## Film thickness of minimum threshold with an accumulated back surface

### Premises, conventions and result

An n-channel transistor has a p-type silicon film of thickness $t$, uniform acceptor density $N_A$ and permittivity $\varepsilon_{si}$. The coordinate $x$ runs from the front interface, $x=0$, to the back interface, $x=t$. All quantities vary with $x$ alone. The potential $\psi$ is measured from its value in neutral p-type material, $q>0$ is the elementary charge, and the field is $E=-d\psi/dx$, positive when it points from front to back. The fields just inside the film are $E_s=E(0^+)$ and $E_b=E(t^-)$.

Three premises define the electrostatic problem.

1. **Threshold.** The front surface potential is $\psi(0)=2\phi_F$, where $\phi_F=(kT/q)\ln(N_A/n_i)$ and $n_i$ is the intrinsic density. The inversion charge is set to zero at this point.
2. **Accumulated back surface.** A hole sheet of zero thickness lies at $x=t$ and pins the potential there: $\psi(t)=0$.
3. **Sharp depletion.** The charge density is $-qN_A$ wherever $\psi>0$. It is zero in neutral regions, where $\psi=0$. Negative values of $\psi$ inside the film are excluded, since the hole density $N_A e^{-q\psi/kT}$ would then exceed $N_A$ and contradict depletion.

With front oxide capacitance $C_{ox}$ per area and front flat-band voltage $V_{FB}$, which contains the work-function difference and the fixed oxide charge, continuity of displacement at the front interface gives

$$V_T=V_{FB}+2\phi_F+\frac{\varepsilon_{si}E_s}{C_{ox}} .\tag{1}$$

At fixed doping and fixed front oxide, the thickness enters through $E_s$ alone. Define

$$W=\sqrt{\frac{4\varepsilon_{si}\phi_F}{qN_A}} .\tag{2}$$

This is the maximum depletion width: a depletion layer that ends in neutral material and drops the potential $2\phi_F$ satisfies $qN_AW^2/(2\varepsilon_{si})=2\phi_F$.

**Result.** The threshold of the fully depleted film falls as $t$ grows towards $W$ and reaches its least value at $t=W$:

$$V_{T,\min}=V_{FB}+2\phi_F+\frac{qN_AW}{C_{ox}} .\tag{3}$$

For $t>W$ the film is partially depleted and its threshold stays at this value. Value and slope are continuous at $t=W$. Thus $W$ is the smallest thickness that gives the least threshold, and it is the unique minimum of the fully depleted expression.

Does the threshold rise again once the film is thicker than $W$? The plot shows $V_T-V_{FB}-2\phi_F$ in units of its least value $qN_AW/C_{ox}$ against $t/W$, at fixed doping and fixed front oxide. The fully depleted expression turns upwards beyond $t=W$, but the threshold of the film leaves it there without a kink and stays at the least value.

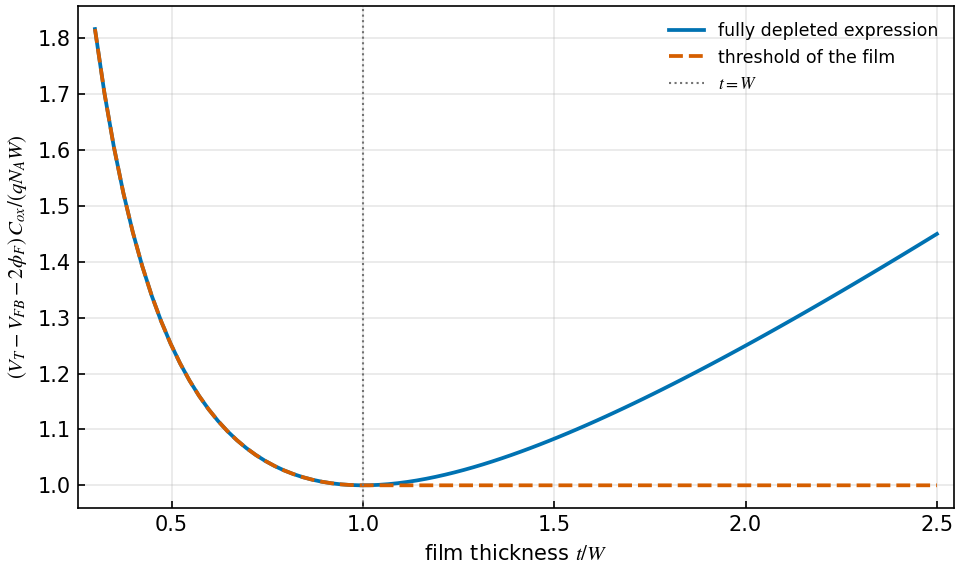

### First derivation: potential profile and differentiation

Suppose that the whole film is depleted. Poisson's equation and the two boundary values are

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_{si}},\qquad \psi(0)=2\phi_F,\qquad \psi(t)=0 .$$

Two integrations give a parabola plus a straight line, and the boundary values fix both constants:

$$\psi(x)=2\phi_F\left(1-\frac{x}{t}\right)-\frac{qN_A}{2\varepsilon_{si}}\,x(t-x).\tag{4}$$

The supposition must be checked against premise 3. Factoring equation (4) gives

$$\psi(x)=(t-x)\left(\frac{2\phi_F}{t}-\frac{qN_Ax}{2\varepsilon_{si}}\right)
=\frac{qN_A}{2\varepsilon_{si}}\,(t-x)\left(\frac{W^2}{t}-x\right).$$

For $t\le W$ the second bracket is positive at every $x<t$, because $W^2/t\ge t$. Full depletion is then consistent. For $t>W$ the bracket changes sign at $x=W^2/t<t$, and $\psi$ is negative between that point and the back surface. Full depletion is then inconsistent.

**Thickness up to $W$.** Differentiating equation (4) at the two surfaces gives

$$E_s=\frac{2\phi_F}{t}+\frac{qN_At}{2\varepsilon_{si}},\qquad
E_b=\frac{2\phi_F}{t}-\frac{qN_At}{2\varepsilon_{si}} .\tag{5}$$

Inserting $E_s$ into equation (1) yields the fully depleted threshold

$$V_T(t)=V_{FB}+2\phi_F\left(1+\frac{\varepsilon_{si}}{C_{ox}t}\right)+\frac{qN_At}{2C_{ox}} .\tag{6}$$

The two thickness-dependent terms act in opposite directions. The first comes from the potential drop $2\phi_F$ across the film, whose contribution to the front field grows as the film gets thinner. The second comes from the acceptor charge, which grows with thickness. The derivative is

$$\frac{dV_T}{dt}=\frac{1}{C_{ox}}\left(\frac{qN_A}{2}-\frac{2\varepsilon_{si}\phi_F}{t^2}\right)
=\frac{qN_A}{2C_{ox}}\left(1-\frac{W^2}{t^2}\right).\tag{7}$$

It is negative for $t<W$ and zero at $t=W$. The second derivative of equation (6),

$$\frac{d^2V_T}{dt^2}=\frac{4\varepsilon_{si}\phi_F}{C_{ox}t^3}=\frac{qN_AW^2}{C_{ox}t^3},$$

is positive at every $t>0$. The expression is therefore convex, and its stationary point is its unique minimum. At $t=W$ equation (5) gives $E_s=qN_AW/\varepsilon_{si}$, because $2\phi_F/W=qN_AW/(2\varepsilon_{si})$. Equation (1) then gives equation (3).

**Thickness beyond $W$.** A profile that satisfies all premises is

$$\psi(x)=\begin{cases}\dfrac{qN_A}{2\varepsilon_{si}}(W-x)^2,&0\le x\le W,\\ 0,&W\le x\le t.\end{cases}$$

It has the required value $2\phi_F$ at the front, zero at the back, and a continuous field at $x=W$. Its front field is $qN_AW/\varepsilon_{si}$, whatever the thickness of the neutral region. The threshold is equation (3), with slope zero.

**Junction of the two branches.** Both branches have the value of equation (3) and slope zero at $t=W$. The curvature is discontinuous: it is $qN_A/(C_{ox}W)$ on the fully depleted side and zero on the partially depleted side. This completes the first derivation.

### Second derivation: force balance and Gauss's law

The second route finds the minimum without the potential profile and without differentiating the threshold. It treats both kinds of film together.

**The depleted region is one layer.** Wherever $\psi>0$, the curvature of $\psi$ is $qN_A/\varepsilon_{si}>0$. An interval with $\psi>0$ inside and $\psi=0$ at both ends is impossible, because a convex function lies on or below the chord between its end points. Since $\psi(0)>0$, the depleted region is a single layer $0<x<d$ with $d\le t$ and $\psi(d)=0$. Let $E_d$ be the field just before its far edge. Because $\psi$ reaches zero there from positive values, $E_d\ge0$.

**Force balance.** Multiply Gauss's law in the layer, $\varepsilon_{si}\,dE/dx=-qN_A$, by $E$:

$$\frac{d}{dx}\left(\frac{\varepsilon_{si}E^2}{2}\right)=-qN_AE .$$

The left side is the change of electrostatic stress, and the right side is the force per volume on the acceptors. Integration over the layer uses $\int_0^dE\,dx=\psi(0)-\psi(d)=2\phi_F$. The total force per area is thus fixed by the end potentials, whatever the thickness of the layer:

$$E_s^2-E_d^2=E_m^2,\qquad E_m=\sqrt{\frac{4qN_A\phi_F}{\varepsilon_{si}}} .\tag{8}$$

Because $E_d^2\ge0$,

$$E_s\ge E_m,\qquad\text{with equality if and only if }E_d=0 .\tag{9}$$

This is a lower bound for every film thickness. By equation (1), the threshold is least when the field vanishes at the far edge of the depleted layer.

**Location of the minimum.** Gauss's law integrated over the layer gives

$$E_s-E_d=\frac{qN_Ad}{\varepsilon_{si}} .\tag{10}$$

If $E_d=0$, then $E_s=E_m$ and

$$d=\frac{\varepsilon_{si}E_m}{qN_A}=\sqrt{\frac{4\varepsilon_{si}\phi_F}{qN_A}}=W .$$

There are now two cases.

- **The layer ends inside the film, $d<t$.** The region beyond it is neutral and field-free. No sheet charge lies at the depletion edge, so the field is continuous and $E_d=0$. Hence $d=W$ and $t>W$, and the threshold has its least value.
- **The layer fills the film, $d=t$.** Now $E_d=E_b$, which may be positive because the field can continue into the back oxide and end on negative charge on the back gate.

In the second case equation (8) is a hyperbola in the two surface fields. It is parametrised by $u\ge0$:

$$E_s=E_m\cosh u,\qquad E_b=E_m\sinh u .$$

Equation (10) then gives the thickness directly:

$$t=\frac{\varepsilon_{si}E_m}{qN_A}(\cosh u-\sinh u)=We^{-u} .\tag{11}$$

Every thickness $t\le W$ thus corresponds to one value $u=\ln(W/t)$, and no fully depleted film is thicker than $W$. Since $\varepsilon_{si}E_m=qN_AW$, the threshold is

$$V_T=V_{FB}+2\phi_F+\frac{qN_AW}{C_{ox}}\times
\begin{cases}\cosh\ln(W/t),&t\le W,\\1,&t\ge W.\end{cases}\tag{12}$$

The hyperbolic cosine exceeds 1 for $u>0$ and equals 1 at $u=0$. The least threshold is therefore first reached at $t=W$, with the value of equation (3).

**Junction of the slopes.** Near $u=0$, $\cosh u-1$ is of second order in $u$, and $u=\ln(W/t)$ is of first order in $W-t$. The excess threshold is thus of second order in $W-t$, so the slope from the fully depleted side is zero. It joins the zero slope of the partially depleted side. This completes the second derivation.

### What each route assumes

Both routes use the three premises above, one-dimensional electrostatics, a constant permittivity, and a front oxide and flat-band voltage that do not change with film thickness. Both also require the back surface to remain accumulated. Let $C_b$ be the back oxide capacitance per area, $V_{Gb}$ the back-gate voltage and $V_{FBb}$ the back flat-band voltage. Gauss's law at the back interface gives the hole sheet charge

$$Q_h=-C_b(V_{Gb}-V_{FBb})-\varepsilon_{si}E_b .$$

The premise $Q_h>0$ therefore means

$$V_{Gb}-V_{FBb}<-\frac{\varepsilon_{si}E_b}{C_b},\qquad
\varepsilon_{si}E_b=\frac{qN_A}{2}\,\frac{W^2-t^2}{t}\quad(t\le W).\tag{13}$$

The required magnitude grows as the film gets thinner, so the thinnest film sets the limit on the back-gate voltage.

**The first route** assumes full depletion at the outset and checks it afterwards through the sign of $\psi$. It needs a separate profile for the partially depleted film. It uses uniform doping to obtain the parabola, but its condition for a stationary threshold survives without uniformity. Let the acceptor density be a fixed function $N(x)$ of the distance from the front, and let the front potential at threshold be a fixed number $\psi_s$. Integrating Poisson's equation twice gives, for a fully depleted film,

$$E_s=\frac1t\left[\psi_s+\frac{q}{\varepsilon_{si}}\int_0^t(t-x)N(x)\,dx\right].$$

Differentiation with respect to $t$ yields

$$\frac{dE_s}{dt}=-\frac1t\left[E_s-\frac{q}{\varepsilon_{si}}\int_0^tN(x)\,dx\right]=-\frac{E_b}{t} .\tag{14}$$

The threshold is again stationary where the back field vanishes. Uniform doping is needed to turn that condition into equation (2).

**The second route** assumes no profile and makes no prior choice between full and partial depletion. It uses the exclusion of negative $\psi$ from the start, to show that the depleted region is one layer and that $E_d\ge0$. Uniform doping is essential to its central step: it allows $qN_A$ to be taken outside the force integral, which leaves the fixed potential drop $2\phi_F$. With a density $N(x)$, the force $q\int N(x)E\,dx$ is no longer determined by the end potentials alone, and the bound (9) does not follow from this argument.

### Thickness tolerance about a nominal film

Let the nominal thickness be $t_0=$ 100 nm with a tolerance $\delta=$ 5 nm, so that $t$ lies between $t_1=t_0-\delta$ and $t_2=t_0+\delta$. From equations (3) and (6), the excess threshold of a fully depleted film is

$$V_T(t)-V_{T,\min}=\frac{qN_A}{2C_{ox}}\left(\frac{W^2}{t}+t-2W\right)=\frac{qN_A}{2C_{ox}}\frac{(W-t)^2}{t},\qquad t\le W .\tag{15}$$

Because $V_T$ never rises with $t$, its spread over the tolerance interval is $\Delta V_T=V_T(t_1)-V_T(t_2)$. Hence

$$\Delta V_T=\begin{cases}
0,&W\le t_1,\\
\dfrac{qN_A}{2C_{ox}}\dfrac{(W-t_1)^2}{t_1},&t_1\le W\le t_2,\\
\dfrac{qN_A}{2C_{ox}}\left(\dfrac{W^2}{t_1t_2}-1\right)(t_2-t_1),&W\ge t_2.
\end{cases}\tag{16}$$

Consider a model film at 300 K with assumed relative permittivity 12 and assumed intrinsic density 10¹⁰ cm$^{-3}$. Its front oxide has an assumed relative permittivity of 4 and an assumed thickness of 10 nm. To place $W$ at a chosen thickness, write $y=q\phi_F/(kT)$, so that $N_A=n_ie^y$. Equation (2) becomes

$$y=\ln\left(\frac{4\varepsilon_{si}kT}{q^2n_iW^2}\,y\right).$$

The root with $y>1$ gives the doping. Four choices of $W$ give the following spreads.

| $W$ (nm) | $N_A$ (cm$^{-3}$) | State over the tolerance interval | $\Delta V_T$ (mV) |
|---|---|---|---|
| 95 | 1.24 × 10¹⁷ | partially depleted above $t_1$ | 0 |
| 100 | 1.11 × 10¹⁷ | fully depleted up to $t_0$ | 0.662 |
| 105 | 1.00 × 10¹⁷ | fully depleted throughout | 2.39 |
| 150 | 4.68 × 10¹⁶ | fully depleted throughout | 13.3 |

With $W=t_0$, the nominal film sits at the minimum, where the first-order sensitivity vanishes. Thicker films within the tolerance keep the same threshold, and the spread comes entirely from the thinner ones. If every film must remain fully depleted, then $W$ must be at least $t_2$. In this model, the choice $W=t_2$ has a larger spread than $W=t_0$, but a smaller one than the lightly doped film in the last row.

For that last film, take a back oxide with the same relative permittivity and an assumed thickness of 200 nm. Equation (13), evaluated at $t_1$, requires the back gate to lie more than 3.00 V below its flat-band voltage. Under that bias, the accumulated-surface premise holds over the whole tolerance interval.